Speed of a pancake void under an Al trace in a eutectic Sn-Pb bump

PROBLEM

An Al trace ends on a rectangular pad on top of a eutectic Sn-Pb bump. The pad has length L = 100 µm along the trace. Pad and trace have width w = 100 µm. Electrons pass from the trace through a thin contact layer into the solder. The current is held at I = 0.5 A and the temperature at T = 400 K throughout. At time t = 0 a flat void starts at the edge where the electrons arrive. It spans the full width and advances under the contact layer, leaving a contact of length ℓ ahead of its tip.

The following are assumed parameters of a model joint, and all numerical results are the model's:

• void thickness d = 2 µm
• effective diffusion coefficient of the solder D = 10⁻¹⁵ m²/s
• magnitude of the effective charge number Z* = 30
• solder resistivity ρ = 1.5 × 10⁻⁷ Ω·m
• sheet resistance of the trace Rₛ = 0.05 Ω
• specific resistance of the contact layer r = 5, 20 or 80 Ω·µm² (three cases)

The premises are:

1. The solder is one effective atomic species with uniform D, Z*, ρ and atomic volume Ω. Electromigration is the sole driving force in its interior, and the far end of the bump accepts atoms without building up stress.
2. The void carries no current, so all of I enters the solder ahead of the tip.
3. No atoms are resupplied through the contact layer.
4. All volume vacated at the contact passes along the interface to the tip, without storage or loss.
5. The void keeps its thickness d and width w.

(a) Find the current density along the contact.
(b) Derive the speed v of the tip and show how it depends on the crowding length.
(c) Evaluate v and the time needed to sweep the pad.
(d) For each r, find the peak current density at the start and at ℓ = ℓ₁ = 10 µm, and the rise in resistance between these two stages.

SOLUTION, WITH COMMENTS

(a) The current profile

On directions. Let x run from the tip (x = 0) to the far edge of the pad (x = ℓ). Currents and current densities are counted positive along the electron flow. The elementary charge e is positive, k is Boltzmann's constant, and the force on the atoms is taken to point along the electron flow, away from the trace.

Where the crowding length comes from. Let i(x) be the current still in the trace and j(x) the current density crossing into the solder. For this part, take the solder face under the contact layer as an equipotential, and let U(x) be its potential minus that of the trace. Charge conservation and Ohm's law in the trace and in the layer give

di/dx = −w j,   dU/dx = −Rₛ i/w,   U = r j.

Differentiating the first equation and inserting the other two yields

d²i/dx² = i/λ²,   λ = √(r/Rₛ).

This defines the crowding length λ. Premise 2 requires i(0) = I, and the end of the trace requires i(ℓ) = 0. Hence

i(x) = I sinh[(ℓ − x)/λ]/sinh(ℓ/λ),

j(x) = [I/(wλ)] cosh[(ℓ − x)/λ]/sinh(ℓ/λ).   (1)

The density is largest at the tip, where

j(0) = [I/(wλ)] coth(ℓ/λ).   (2)

(b) The speed

From current to moving atoms. In the solder the electric field has magnitude ρj, so the force on an atom is Z*eρj. The Einstein relation makes the mobility D/(kT), and the drift speed is

u = M j,   M = D Z* e ρ/(kT).   (3)

Why the atomic volume drops out. The number density of atoms is 1/Ω, so their flux is u/Ω. Each departing atom vacates a volume Ω. The volume vacated per unit area and time is therefore u, and M is the volume of solder moved per unit charge passed.

Why the volume is lost at the contact. A steady current has zero divergence. Because M is uniform, the atomic flux has zero divergence too, and no interior region gains or loses atoms. No current crosses the void surface, so no electromigration flux crosses it either. At the contact the current does cross, but by premise 3 no atoms come with it. Each strip of length dx thus loses volume at the rate w u(x) dx.

How that volume reaches the tip. Let q(x) be the flow of vacated volume along the interface toward the tip, per unit width. By premise 4 it comprises everything released between x and ℓ:

q(x) = M ∫ j(x′) dx′ (from x to ℓ) = M i(x)/w.   (4)

The second equality follows from di/dx = −w j and i(ℓ) = 0.

Where λ cancels. At the tip, equation (4) contains the integral of j over the whole contact. With the profile (1),

∫ j dx (from 0 to ℓ) = [I/(wλ)] λ sinh(ℓ/λ)/sinh(ℓ/λ) = I/w.   (5)

Equation (5) is charge conservation, so it holds for every ℓ > 0 and for any other profile that carries the current I. The equipotential face assumed in part (a) is therefore not needed for the speed.

The volume balance. In a time dt the void gains the volume w d v dt, by premise 5, and receives w q(0) dt = M I dt. Equating the two gives

v = M I/(w d) = D Z* e ρ I/(kT w d).   (6)

Under premises 1 to 5 the speed contains neither λ nor ℓ, so the tip advances uniformly. The balance fixes the product v d. The thickness is an input, and the independence of λ refers to joints compared at equal d.

(c) The numbers

The thermal voltage is kT/e = 0.0345 V. Since Ω/V = 1/A, where Ω here denotes the ohm, equation (3) gives

M = (10⁻¹⁵ m²/s)(30)(1.5 × 10⁻⁷ Ω·m)/(0.0345 V) = 1.31 × 10⁻¹⁹ m³/(A·s).

The void gains volume at the rate M I = 6.53 × 10⁻²⁰ m³/s, across a front of area w d = 2.00 × 10⁻¹⁰ m². Thus

v = (6.53 × 10⁻²⁰ m³/s)/(2.00 × 10⁻¹⁰ m²) = 3.26 × 10⁻¹⁰ m/s,

or 1.17 µm per hour. The remaining contact is ℓ = L − v t, which tends to zero at

τ = L/v = kT w d L/(D Z* e ρ I) = 3.06 × 10⁵ s = 85.1 h.   (7)

This time is counted from the start of growth and includes no nucleation period. At fixed temperature and geometry it is proportional to 1/I.

The tip outruns the mean atomic drift while ℓ > d. The drift speed averaged over the contact is ū = M I/(wℓ), which at the start is 6.53 × 10⁻¹² m/s. Comparison with (6) gives v/ū = ℓ/d, initially 50. Volume released over the area wℓ is collected on a front of area w d.

(d) What does depend on λ

The resistance, measured from the entry edge of the pad to the solder face, has two parts in series. The trace above the void contributes Rₛ(L − ℓ)/w. The remaining contact contributes U(0)/I = r j(0)/I. With (2) and r = Rₛλ²,

R(ℓ) = (Rₛ/w)[L − ℓ + λ coth(ℓ/λ)].   (8)

The contact shrinks to ℓ₁ at t = (L − ℓ₁)/v = 76.6 h in all three cases. Equations (2) and (8) give the following values, with ΔR = R(ℓ₁) − R(L).

r (Ω·µm²) | λ (µm) | j(0) at start (A/cm²) | j(0) at ℓ₁ (A/cm²) | ΔR (Ω)
5 | 10 | 5.00 × 10⁴ | 6.57 × 10⁴ | 0.0466
20 | 20 | 2.50 × 10⁴ | 5.41 × 10⁴ | 0.0566
80 | 40 | 1.27 × 10⁴ | 5.10 × 10⁴ | 0.106

A higher peak acts over a shorter length. The initial peak in the first case is 3.95 times that in the third, yet the speeds are equal. By (2), the length over which the peak density would carry the whole current is I/[w j(0)] = λ tanh(ℓ/λ). Replacing the integral (5) by j(0)λ would overstate v by the factor coth(ℓ/λ), which is 4.08 for the third case at ℓ₁.

Equal speeds give unequal resistance drifts. Differentiating (8) with dℓ/dt = −v gives

dR/dt = (Rₛ v/w) coth²(ℓ/λ).

For ℓ ≫ λ this approaches Rₛ v/w = 5.87 × 10⁻⁴ Ω per hour, independent of λ. As ℓ falls below λ, the rate grows without bound, while the tip keeps the constant speed (6).

Time t runs along the horizontal axis of the figure, which shows the resistance rise from (8) for the three values of r at I = 0.5 A and T = 400 K, with the tip advancing at 1.17 µm per hour in every case. All three curves start close to the line Rₛvt/w, and the larger λ is, the earlier the curve bends upward. At t = 76.6 h, where ℓ = ℓ₁, the three voids are equally long, yet the rise in the third case is 2.28 times that in the first.

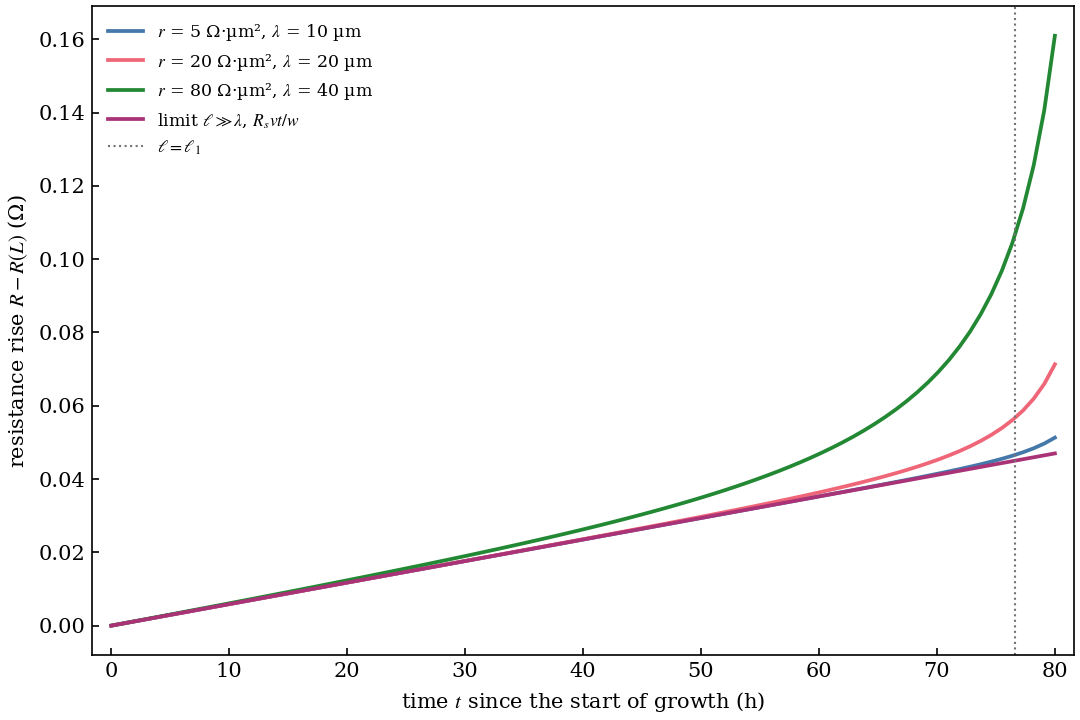

